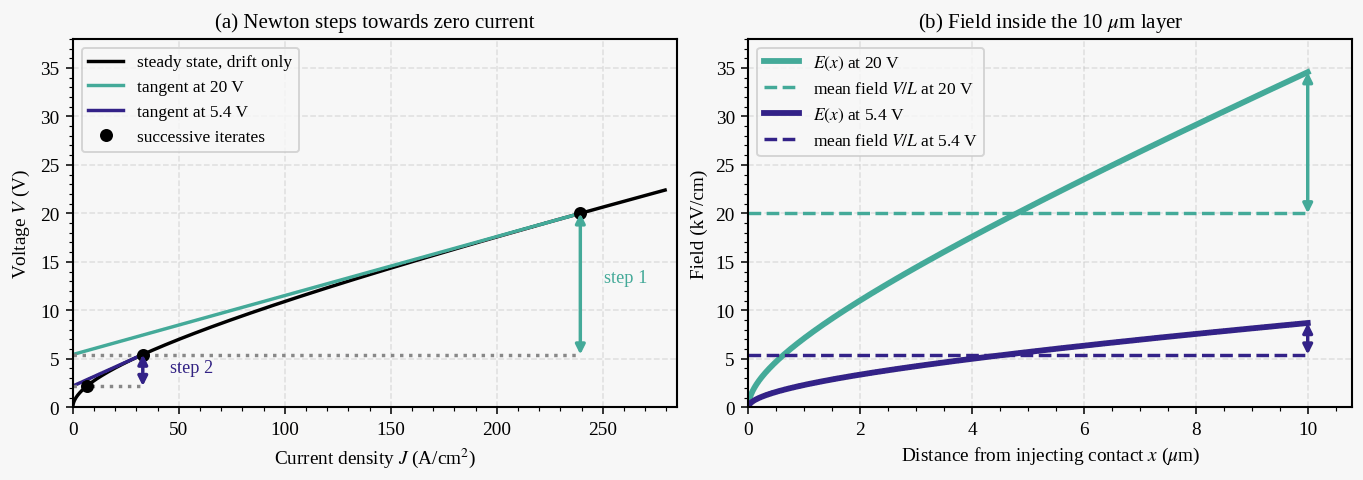

**Data.** Electrons cross a silicon layer of thickness $L=10\ \mu$m at 300 K. The curves are calculated for carriers moving by drift alone, without traps or background charge, with a speed $v(E)$ that levels off at high field. The injecting contact supplies charge freely, so the field there is zero. The permittivity is $\varepsilon=1.036\times10^{-12}$ F/cm.

**Problem.**

1. Use panel (a) alone to find the field $E_L$ at the collecting contact when $V=20$ V. Test the answer in panel (b).
2. Find the transit time of an electron at 20 V.
3. Another layer gives a straight $V$–$J$ line through the origin. What does the method of part 1 say about its collector field, and can it be trusted?

**Solution**

**1. From a slope to a field.** Current continuity and Gauss's law give $J=\varepsilon v(E)\,dE/dx$. Since $E=0$ at $x=0$, the field depends on $J$ and $x$ only through their product: $E=f(Jx)$. The voltage is the area under the field profile, so

$$JV=J\int_0^L f(Jx)\,dx=\int_0^{JL}f(s)\,ds .$$

Differentiate with respect to $J$ at fixed $L$:

$$V+J\frac{dV}{dJ}=E_L L .$$

The term $J\,dV/dJ$ is the height by which a tangent drops between its point of contact and $J=0$. In panel (a) this is the arrow marked "step 1". Call the voltage where the teal tangent meets the vertical axis $V_i$, and read it off. Then

$$E_L L=V+(V-V_i)=40\ \text{V}-V_i\approx 34.6\ \text{V}.$$

Across 10 µm, 1 V corresponds to 1 kV/cm, so $E_L\approx35$ kV/cm. Compare this with the right-hand end of the solid teal curve in panel (b).

The two teal arrows have the same length. One measures how the terminal voltage responds to current; the other measures how far the collector field exceeds the mean field. The dark blue pair repeats the test at lower voltage, where the curve in panel (a) bends differently. Neither $v(E)$ nor $\varepsilon$ was needed.

**2. From the field to a time.** By Gauss's law, the mobile charge stored per unit area is $\varepsilon E_L$. The current delivers this charge once per transit time $\tau$. With $J\approx240$ A/cm² at the upper black point,

$$\tau=\frac{\varepsilon E_L}{J}\approx\frac{(1.036\times10^{-12})(3.46\times10^{4})}{240}\ \text{s}\approx0.15\ \text{ns}.$$

The average speed $L/\tau$ is about $6.7\times10^6$ cm/s, two thirds of the saturation speed of $1.0\times10^7$ cm/s used in the calculation. The left end of the solid teal curve shows where much time is lost: electrons start in a weak field and move slowly there.

**3. One line, two interiors.** For a straight line through the origin, the tangent is the line itself and $V_i=0$. The method returns $E_L=2V/L$.

That is correct for injected carriers that all move at one constant speed: their charge density is uniform, and the field rises linearly from zero to twice its mean. It is wrong for an ohmic layer, whose mobile charge is neutralized by a fixed background. There the field is uniform and $E_L=V/L$. The $V$–$J$ line cannot separate the two cases, because the method assumes the zero contact field and the absence of background charge.

A second thickness can decide. Double $L$ at fixed $V$: the ohmic current density falls to one half, the injected one to one quarter.

**Range of use.** Diffusion breaks the dependence on $Jx$ alone, so for a measured curve the tangent gives only an estimate of $E_L$. The neglect matters more at low voltage: for this layer, including diffusion raises the current at 10 V by roughly 16 to 21%, depending on how the diffusivity is modelled. The teal construction is therefore a safer guide to a real layer than the dark blue one.